Appendix: Kleinman reduction of the radial Dirac equation outside the core

Conventions

Hartree atomic units are used: lengths are in bohr, energies are in hartree, and the speed of light is 1/α, with α the fine-structure constant. One electron moves in a local, spherical, energy-independent potential energy V(r), and ε is its energy less the rest energy. Its spinor has the upper part (G/r)Ω(κ) and the lower part i(F/r)Ω(−κ), where Ω is a spinor spherical harmonic. The large component G and the small component F are real. The quantum number κ equals l for j = l − 1/2 and −(l + 1) for j = l + 1/2. A prime means d/dr at fixed ε. The radial Dirac equations are

G′ = −κG/r + (2M/α)F,   (1a)
F′ = κF/r + α(V − ε)G,   (1b)

with

M = 1 + α²(ε − V)/2.   (2)

They are to be compared with the radial Schrödinger equation

u″ = [l(l + 1)/r² + 2(V − ε)]u.   (3)

V is continuous for r > 0. Wherever its derivatives appear, it is taken to be twice continuously differentiable, with M > 0. The core is the sphere r < r₁, and the outer region is the finite interval r₁ ≤ r ≤ r₂.

Problem 1. Eliminating the small component

Derive a second-order equation for G without expanding in α.

Solution. Write S = G′ + κG/r. Equation (1a) gives

F = αS/(2M).   (4)

Insert this in (1b) and multiply by 2M/α:

S′ − (M′/M)S = κS/r + 2M(V − ε)G.

Here S′ = G″ + κG′/r − κG/r² and κS/r = κG′/r + κ²G/r². The terms κG′/r cancel, and the terms in G/r² combine to κ(κ + 1)G/r². Both κ = l and κ = −(l + 1) give κ(κ + 1) = l(l + 1), so

G″ = [l(l + 1)/r² + 2M(V − ε)]G + (M′/M)(G′ + κG/r).   (5)

No term has been dropped, and (4) and (5) together are equivalent to (1). The two values of j that belong to one l share the centrifugal term. They are distinguished by the term κM′G/(Mr), in which M′ = −α²V′/2.

Problem 2. The correction as a potential

Remove the first derivative from (5), and identify the difference from (3) through order α².

Solution. Put G = √M P. Differentiating twice gives

G″ − (M′/M)G′ = √M {P″ + [M″/(2M) − 3M′²/(4M²)]P}.

By (2), 2M(V − ε) = 2(V − ε) − α²(ε − V)². With M′ = −α²V′/2 and M″ = −α²V″/2, equation (5) becomes

P″ = [l(l + 1)/r² + 2(V + ΔV − ε)]P,   (6)

ΔV = −α²(ε − V)²/2 − α²κV′/(4Mr) + α²V″/(8M) + (3/2)[α²V′/(4M)]².   (7)

This is a Schrödinger equation with an added potential that depends on ε and κ.

The product l·s of orbital and spin angular momentum has the eigenvalue l/2 for j = l + 1/2 and −(l + 1)/2 for j = l − 1/2. In both cases it equals −(κ + 1)/2. Expanding (7) at fixed r, and using ∇²V = V″ + (2/r)V′, gives

ΔV = α²[−(ε − V)²/2 + ∇²V/8 + (V′/(2r)) l·s] + O(α⁴).   (8)

The three terms are the mass-velocity, Darwin and spin-orbit terms.

Problem 3. The reduction in the outer region

Suppose that throughout the outer region

|ε − V| ≤ K₀,   |V′|/r ≤ K₁,   |V″| ≤ K₂,

and that M₀ = 1 − α²K₀/2 is positive. Bound ΔV, and find the error made in the logarithmic derivative by replacing (6) with (3) between r₁ and r₂.

Solution. Since M ≥ M₀, the triangle inequality applied to (7) gives |ΔV| ≤ U, where

U = α²[K₀²/2 + (2|κ|K₁ + K₂)/(8M₀) + (3/2)(αr₂K₁/(4M₀))²].   (9)

If K₀, K₁, K₂, r₂ and |κ| are of order one, U is of order α² hartree. The nuclear charge does not appear in (9). The bounds on the derivatives are needed: a ripple of fixed amplitude and wave number q added to V leaves |ε − V| bounded, while its contribution to V″ grows as q².

Define y = P′/P, and let u solve (3) with the same value and slope as P at r₁. Multiply (6) by u and (3) by P, and subtract:

(P′u − Pu′)′ = 2ΔV Pu.

The bracket vanishes at r₁. Provided that P and u are nonzero at r₂, integration gives

δy ≡ y(r₂) − u′(r₂)/u(r₂) = ∫ 2ΔV Pu dr / [P(r₂)u(r₂)],   (10)

with the integral taken from r₁ to r₂. Hence |δy| is at most 2U ∫|Pu| dr / |P(r₂)u(r₂)|. This bound is of order α² when U is of that order and the ratio ∫|Pu| dr / |P(r₂)u(r₂)| is of order one.

The passage from P back to G is of the same order, because |M − 1| ≤ α²K₀/2 and G′/G − y = −α²V′/(4M). By (4), the density F² of the small component carries a factor α² as well.

This is the Kleinman reduction: in a region where ε − V and the derivatives of V are of order one in atomic units, the large component obeys the Schrödinger equation up to terms of order α², whatever the charge of the nucleus.

Problem 4. The parameter inside the core

For V = −Z/r, show that the correction is governed by Zα, and find the behaviour of G at the origin. A constant added to V can be absorbed in ε.

Solution. Put r = ρ/Z and ε = Z²E. Then ε − V = Z²(E + 1/ρ), V′/r = Z⁴/ρ³, V″ = −2Z⁴/ρ³ and V′² = Z⁶/ρ⁴. Equations (2) and (7) become

M = 1 + (Zα)²(E + 1/ρ)/2,

ΔV/Z² = −(Zα)²[(E + 1/ρ)²/2 + (κ + 1)/(4Mρ³)] + (3/2)[(Zα)²/(4Mρ²)]².   (11)

Since V/Z² = −1/ρ, the relative correction ΔV/V is of order (Zα)² where ρ and E are of order one.

As r → 0, M′/M tends to −1/r and 2M(V − ε) to −(Zα)²/r². Inserting G ∝ r^γ in (5) and collecting the most singular terms gives

γ(γ − 1) = κ(κ + 1) − (Zα)² − (γ + κ),

so that

γ² = κ² − (Zα)².   (12)

We take Zα < |κ| and call the solution with γ > 0 regular. Its exponent differs from the exponent l + 1 of (3) and depends on j. The regular solution reaches r₁ with a logarithmic derivative that contains the effects of order (Zα)². The reduction of Problem 3 changes the equation beyond r₁ and keeps this initial value.

Problem 5. A pseudopotential for the Schrödinger equation

Construct a potential for (3) that reproduces y(r₁) at a reference energy ε, and reproduces ∂y/∂ε there up to order α². Assume P(r₁) > 0.

Solution. Differentiate (1) with respect to ε, and combine the result with (1) itself. All terms containing κ or V cancel:

(G ∂F/∂ε − F ∂G/∂ε)′ = −α(G² + F²).

For the regular solution the bracket vanishes at the origin. Therefore

∂(F/G)/∂ε = −αN/G²,   N(r) = ∫₀ʳ (G² + F²) dr.

From (1a) and the definition of P,

y = −κ/r + 2MF/(αG) − M′/(2M).   (13)

Now ∂M/∂ε = α²/2, M′ is independent of ε, and G² = MP². Differentiating (13) thus gives

∂y/∂ε = −(2/P²)N + [α²/(2M)](y + κ/r + M′/M).   (14)

The same steps applied to (3) give (u ∂u′/∂ε − u′ ∂u/∂ε)′ = −2u², and so

∂(u′/u)/∂ε = −(2/u²) ∫₀ʳ u² dr.   (15)

For each κ choose a function u that is positive for 0 < r ≤ r₁ and behaves at the origin as r^(l+1) times a smooth even function. Let it join, with two continuous derivatives, the outer solution u of Problem 3, and let it satisfy the norm condition

∫₀^r₁ u² dr = N(r₁).

Inverting (3) defines the pseudopotential

V_κ = ε − l(l + 1)/(2r²) + u″/(2u).   (16)

It equals V beyond r₁ and gives u′/u = y at r₁ by construction. With V_κ held fixed as the energy varies, (15) reproduces the first term of (14). The remaining term is α² times quantities evaluated at r₁, where the bounds of Problem 3 hold. The norm to be conserved is that of both components, so the weight of F inside the core is retained in full.

For l ≥ 1, write V₊ and V₋ for the potentials (16) with j = l + 1/2 and j = l − 1/2. The eigenvalues of l·s in Problem 2 show that both are represented by the operator

[(l + 1)V₊ + lV₋]/(2l + 1) + [2(V₊ − V₋)/(2l + 1)] l·s.

Its spin-orbit part vanishes beyond r₁, where V₊ = V₋ = V.

Problem 6. Solutions in a Coulomb region

Solve (1) for V = −z/r + V₀, with w = ε − V₀ between −2/α² and 0, and with 0 < zα < |κ|.

Solution. Define

λ = √[−w(2 + α²w)],   μ = z/λ,   ν = μ(1 + α²w),   x = 2λr,

so that μ² − ν² = (zα)². Substitute

G = X + Y,   F = −αλ(X − Y)/(2 + α²w).   (17)

The sum and the difference of the two equations (1) become

x dX/dx = (ν − x/2)X + (μ − κ)Y,
x dY/dx = (x/2 − ν)Y − (μ + κ)X.

Let Φ(p, b, x) be Kummer's confluent hypergeometric function, abbreviated Φ(p). It obeys the contiguous relations

x dΦ(p)/dx = p[Φ(p + 1) − Φ(p)],
x dΦ(p + 1)/dx = (b − p − 1)Φ(p) + (p + 1 − b + x)Φ(p + 1).

Take γ² = κ² − (zα)², p = γ − ν and b = 2γ + 1. Then γ² − ν² = κ² − μ², and the two relations show that the system is solved by

X = (μ − κ) x^γ exp(−x/2) Φ(γ − ν, 2γ + 1, x),
Y = (γ − ν) x^γ exp(−x/2) Φ(γ − ν + 1, 2γ + 1, x).   (18)

If μ = κ and ν = γ, the prefactors μ − κ and γ − ν both vanish and are to be replaced by 2γ and −2κ, respectively. The positive root γ gives the regular solution. If 2γ is not an integer, the negative root gives a second solution, which is admissible in a region that excludes the origin.

Problem 7. The 5d channels of tungsten in a model of the bcc metal

Take Z = 74. The following parameters are assumed, and the results are those of the model. The cubic lattice constant is a = 6.0 bohr, and the atomic cell is replaced by a sphere of equal volume, whose radius is r₂. The core radius is r₁ = 2.0 bohr. The ionic charge is Q = 6, and the Z − Q core electrons form a thin spherical sheet of radius R. The model potential is that of the nucleus and the sheet:

V = −Z/r + (Z − Q)/R for r ≤ R,
V = −Q/r for r ≥ R.

The assumed reference energy is ε = −(Q/3)²/2 = −2 hartree. Fix R so that the nonrelativistic d solution has two nodes inside R, as a 5d function must, and continues outside as u₀ = r³ exp(−Qr/3).

(a) Bound ΔV in the outer region. (b) For j = 3/2 (κ = 2) and j = 5/2 (κ = −3), compare the error of the reduction at r₂ with the whole relativistic change of the logarithmic derivative. (c) Express that error as an energy.

Solution. The bcc cube holds two atoms, so 4πr₂³/3 = a³/2 and r₂ = 2.95 bohr. Half the nearest-neighbour distance is √3 a/4 = 2.60 bohr. This exceeds r₁, so neighbouring cores do not overlap.

The function u₀ has u₀″/u₀ = 6/r² − 2Q/r + Q²/9, and therefore solves (3) for the d channel at the chosen energy. Its logarithmic derivative is y₀ = 3/r − Q/3. Inside the sheet the regular solution of (3) is

r³ exp(−λ₀r) Φ(p, 6, 2λ₀r),   λ₀² = 2[(Z − Q)/R − ε],   p = 3 − Z/λ₀.

Since dΦ(p, b, x)/dx = (p/b)Φ(p + 1, b + 1, x), equality of the logarithmic derivatives at R reads

(λ₀p/3) Φ(p + 1, 7, 2λ₀R)/Φ(p, 6, 2λ₀R) = λ₀ − Q/3.

The root with two nodes is R = 0.542 bohr, which lies inside the core.

(a) In the outer region ε − V falls from 1 hartree at r₁ to 0.0310 hartree at r₂. The constants of Problem 3 are thus K₀ = 1, K₁ = Q/r₁³ = 0.750 and K₂ = 2Q/r₁³ = 1.50. With |κ| = 3, which covers both channels, (9) gives

U = 1.25 α² hartree = 1.81 meV.

At r₁, equation (7) gives ΔV = −1.54 meV for j = 3/2 and −0.181 meV for j = 5/2. The parameter of the outer region is α² = 5.33 × 10⁻⁵, whereas that of the core is (Zα)² = 0.292.

(b) Inside R, use (17) and (18) with z = Z, V₀ = (Z − Q)/R and γ > 0. Outside R, combine the two solutions with z = Q and V₀ = 0, fixing their coefficients by the continuity of G and F at R. Equation (13) then gives the Dirac value of y at r₁ and r₂.

The reduced solution starts from the same y(r₁) and obeys (3). Reduction of order gives it, up to a constant factor, as

u = u₀(1 + βJ),   J(r) = ∫ dr/u₀² from r₁ to r,

with β = u₀(r₁)²[y(r₁) − y₀(r₁)]. Its logarithmic derivative is

u′/u = y₀ + β/[u₀²(1 + βJ)].

In both channels 1 + βJ stays positive up to r₂. The nonrelativistic values are y₀(r₁) = -0.5000 and y₀(r₂) = -0.9845 per bohr. The relativistic results follow, with logarithmic derivatives in 1/bohr.

Quantity | j = 3/2 | j = 5/2
Exponent γ at the nucleus | 1.926 | 2.951
Dirac y(r₁) | -0.6269 | -0.5561
Dirac y(r₂) | -1.733530 | -1.261564
Reduced u′/u at r₂ | -1.733297 | -1.261577
Error of the reduction δy | −2.33 × 10⁻⁴ | 1.28 × 10⁻⁵
Whole change y(r₂) − y₀(r₂) | −0.749 | −0.277

The integral (10) gives the same values of δy as the direct subtraction.

(c) Let a level be fixed by prescribing the logarithmic derivative at r₂, the prescribed value being the one that the reduced solution has at ε. To first order in δy, the Dirac function P meets this condition at ε + Δε, where

Δε = −δy/(∂y/∂ε).

At r₂, equation (14) gives ∂y/∂ε = −33.1 for j = 3/2 and −22.3 for j = 5/2, in atomic units. The corresponding shifts are Δε = −0.192 meV and 0.0156 meV, both smaller in magnitude than U. At r₁, the term of (14) that the pseudopotential (16) omits is, in magnitude, a fraction 3.1 × 10⁻⁶ of the retained term for j = 3/2 and 1.8 × 10⁻⁵ for j = 5/2.

In each 5d channel of the model, the use of the Schrödinger equation beyond r₁ alters the logarithmic derivative at the cell boundary by less than a thousandth of the whole relativistic change. The rest of that change is carried by the j-dependent value y(r₁), which the pseudopotentials V₊ and V₋ reproduce.

The comparison in (b) can be made at every radius between r₁ = 2.0 bohr and r₂ = 2.95 bohr, and the figure shows the error δy = y − u′/u as a fraction of the whole change y − y₀, at ε = −2 hartree. The fraction vanishes at r₁, where the reduced solution starts from the Dirac value, and reaches 3.1 × 10⁻⁴ for j = 3/2 and −4.6 × 10⁻⁵ for j = 5/2 at r₂. In both channels its magnitude stays below a thousandth throughout the outer region.

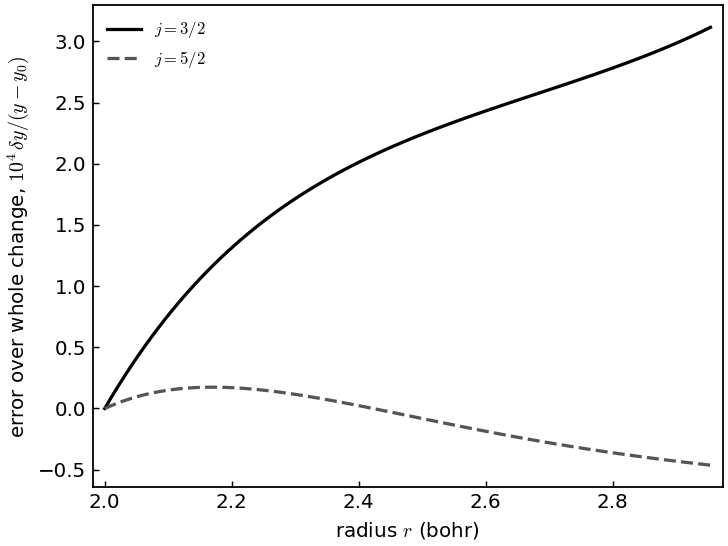

